Critical oxide island on Si(100): the first correction to the dilute adlayer

Problem

A Si(100) surface at 850 °C is exposed to O₂ at a pressure p with S = p/p₀ = 1.2. Here p₀ is the pressure at which a large two-dimensional oxide island coexists with the adsorbed oxygen. For a dilute adlayer with density proportional to p, the critical radius and the nucleation barrier are

r_d = BA/(kT ln S),  W_d = πB²A/(kT ln S).  (1)

B is the edge energy per length, A the island area per oxygen atom, k the Boltzmann constant and T the temperature.

(a) Derive (1) and mark where diluteness enters.
(b) Find the radius and the barrier at finite coverage.
(c) Extract the first correction, its sign and its limit at the transition.
(d) Evaluate it for the stated conditions.

Premises

1. The island is a circle whose radius r is treated as continuous. B and A do not depend on r or p. The substrate supplies silicon at a fixed chemical potential, and μ_ox is the free energy of the oxide per oxygen atom, counted relative to that silicon. The island gains and loses oxygen through the adlayer.

2. The surface outside the island consists of sites of area a. Each site is empty or holds one oxygen atom of free energy ε, and different sites do not interact. The occupied fraction is the coverage θ. The ratio γ = A/a is at most 1, so the oxide is denser in oxygen than the adlayer.

3. Diffusion keeps the adlayer uniform and in internal equilibrium. It is a reservoir for the island, with chemical potential μ per oxygen atom.

4. An O₂ molecule needs two empty sites to dissociate, so oxygen atoms arrive at the rate κp(1 − θ)² per site. They leave as SiO at the rate νθ per site. The coefficients κ and ν are independent of θ and p, and the coverage is stationary.

A subscript 0 marks values at coexistence. Dilute and finite-coverage results are compared at the same S > 1.

Solution

(a) Where diluteness enters

With z = exp[(μ − ε)/kT], each site has the grand partition function 1 + z. Hence θ = z/(1 + z), and the grand potential of the adlayer per area is ω = −(kT/a) ln(1 + z). In terms of the coverage,

μ = ε + kT ln[θ/(1 − θ)],  ω = (kT/a) ln(1 − θ).  (2)

An island replaces an area πr² of adlayer by oxide, whose grand potential per area is (μ_ox − μ)/A, and it creates an edge of length 2πr. The work of formation is

W(r) = 2πrB − πr²g,  with g = (μ − μ_ox)/A + ω.

Coexistence means g = 0. Subtracting this condition removes μ_ox:

g = (μ − μ₀)/A + (ω − ω₀).  (3)

For g > 0, W has a maximum where dW/dr = 2πB − 2πrg vanishes:

r* = B/g,  W* = πB²/g.  (4)

The coverage follows from the balance of arrival and loss in premise 4:

θ/(1 − θ)² = x,  with x = κp/ν.  (5)

Equations (2) to (5) hold at any coverage. The assumption θ ≪ 1 is now used three times.

First, the blocking of adsorption is dropped: (1 − θ)² becomes 1 in (5), so that θ is proportional to p and θ/θ₀ = S.

Second, the entropy of the empty sites is dropped: θ/(1 − θ) becomes θ in (2), so that μ − μ₀ = kT ln(θ/θ₀).

Third, the adlayer displaced by the island is ignored: ω − ω₀ is omitted from (3).

Together these steps give g = (kT/A) ln S, and (4) becomes (1).

(b) Finite coverage

All three omitted terms can be written with one quantity,

L = ln[(1 − θ)/(1 − θ₀)].

Dividing (5) by its value at coexistence and taking the logarithm gives

ln(θ/θ₀) = ln S + 2L.

From (2),

μ − μ₀ = kT[ln(θ/θ₀) − L] = kT(ln S + L),

ω − ω₀ = (kT/a)L = (kT/A)γL.

Blocking thus contributes 2L, the empty-site entropy −L and the displaced adlayer γL. Inserting the sum in (3) yields

g = (kT/A)D,  with D = ln S + (1 + γ)L.  (6)

By (4), the radius and the barrier change by the same factor:

r*/r_d = W*/W_d = f,  with f = ln S/D.  (7)

To evaluate L, take the root of (5) that lies between 0 and 1:

θ = 2x/[1 + 2x + √(1 + 4x)],  with x = Sθ₀/(1 − θ₀)².  (8)

The factor f therefore depends on S, θ₀ and γ, and is independent of the edge energy.

(c) First correction

Expand in θ₀ at fixed S. Equation (8) gives θ = Sθ₀ + O(θ₀²), so that

L = −(S − 1)θ₀ + O(θ₀²).

Substitution in (6) and (7) gives f = 1 + δ + O(θ₀²), that is

r* ≈ r_d(1 + δ),  W* ≈ W_d(1 + δ),

δ = (1 + γ)θ₀(S − 1)/ln S.  (9)

The expansion requires Sθ₀ ≪ 1 and δ ≪ 1. Blocking, empty-site entropy and displacement share δ in the proportion 2 : −1 : γ. Correcting the entropy while keeping θ proportional to p and omitting the displacement would therefore give the wrong sign for this model.

The positive sign persists beyond first order. Differentiating (5) gives

dθ/d(ln p) = θ(1 − θ)/(1 + θ),

and hence dL/d(ln p) = −θ/(1 + θ). From (6),

dD/d(ln p) = (1 − γθ)/(1 + θ).

Since D vanishes at p₀, the ratio 1/f = D/ln S is the mean of this derivative over ln p between p₀ and p. The derivative is positive and falls as θ rises, and θ rises with p. It follows that

1 < (1 + θ₀)/(1 − γθ₀) < f < (1 + θ)/(1 − γθ).  (10)

The dilute formulas thus underestimate both the radius and the barrier.

As S → 1 the two bounds on f merge, and f tends to (1 + θ₀)/(1 − γθ₀). The relative correction stays finite at the transition, because the coverage tends to θ₀ rather than to zero. The absolute shift W* − W_d = (f − 1)W_d then diverges as 1/ln S.

The barrier appears in the Boltzmann factor exp(−W*/kT) of the critical island, so its shift is to be compared with kT. Setting the first-order shift δW_d equal to kT defines the coexistence coverage

θ₁ = (kT ln S)²/[πB²A(1 + γ)(S − 1)].  (11)

To first order, the Boltzmann factor is the dilute one multiplied by exp(−θ₀/θ₁).

(d) Size of the correction

The stated conditions give T = 1123.15 K, kT = 96.8 meV and kT ln S = 17.6 meV. They also fix (S − 1)/ln S = 1.097.

For the surface, take the assumed model parameters B = 0.5 eV/nm, A = 0.075 nm², a = 0.15 nm² and θ₀ = 0.02, so that γ = 0.50. The numbers below belong to this model of Si(100).

The dilute formulas (1) give

r_d = 2.13 nm,  W_d = 3.34 eV = 34.5 kT.

In (9), blocking raises both quantities by 4.39 %, the empty-site entropy lowers them by 2.19 %, and displacement raises them by 1.10 %. The net first correction is

δ = 3.29 %.

It adds 0.070 nm to the radius and 0.110 eV, or 1.14 kT, to the barrier.

Without expansion, (8) gives θ = 0.0238, and (7) gives f − 1 = 3.31 %, so that r* = 2.20 nm and W* = 3.45 eV. This value of f − 1 lies between the bounds 3.03 % and 3.62 % from (10). All higher orders together amount to 0.71 % of the first correction.

The comparison of f − 1 with the first correction (9) and the bounds (10) is extended to other supersaturations in the plot, with θ₀ = 0.02 and γ = 0.50 held fixed. The unexpanded correction rises with S and stays between the two bounds, and δ follows it closely over the whole range. As S → 1 the bounds merge, and f − 1 tends to 3.03 % rather than to zero.

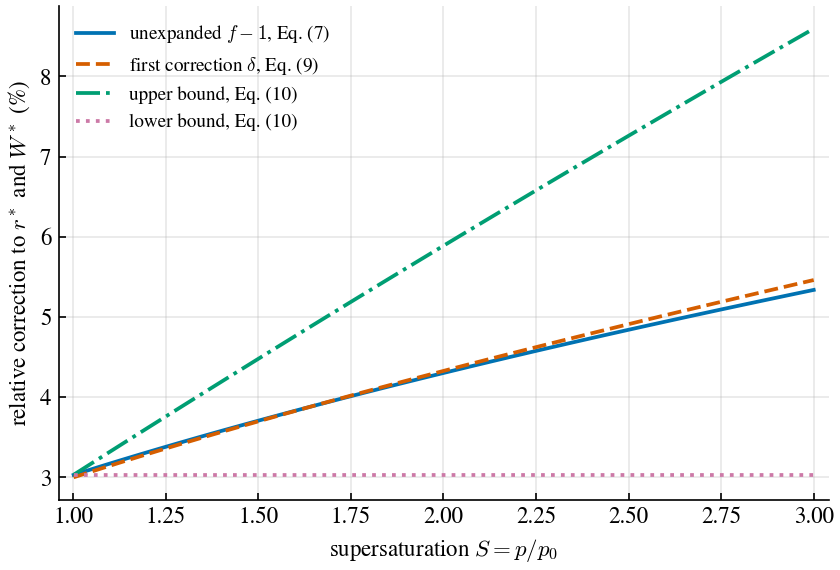

The table adds two other assumed coverages. Its last two columns use the unexpanded factor f.

θ₀ | δ (%) | f − 1 (%) | (W* − W_d)/kT | exp[−(W* − W_d)/kT]
0.001 | 0.165 | 0.165 | 0.0568 | 0.94
0.02 | 3.29 | 3.31 | 1.14 | 0.32
0.1 | 16.5 | 17.1 | 5.89 | 0.0028

Equation (11) gives θ₁ = 0.0176, which is below the assumed θ₀ = 0.02. At this coverage the radius and the barrier exceed their dilute values by 3.3 %. The barrier shift is nevertheless larger than kT, and the dilute formula overestimates the Boltzmann factor of the critical island by a factor of 3.1.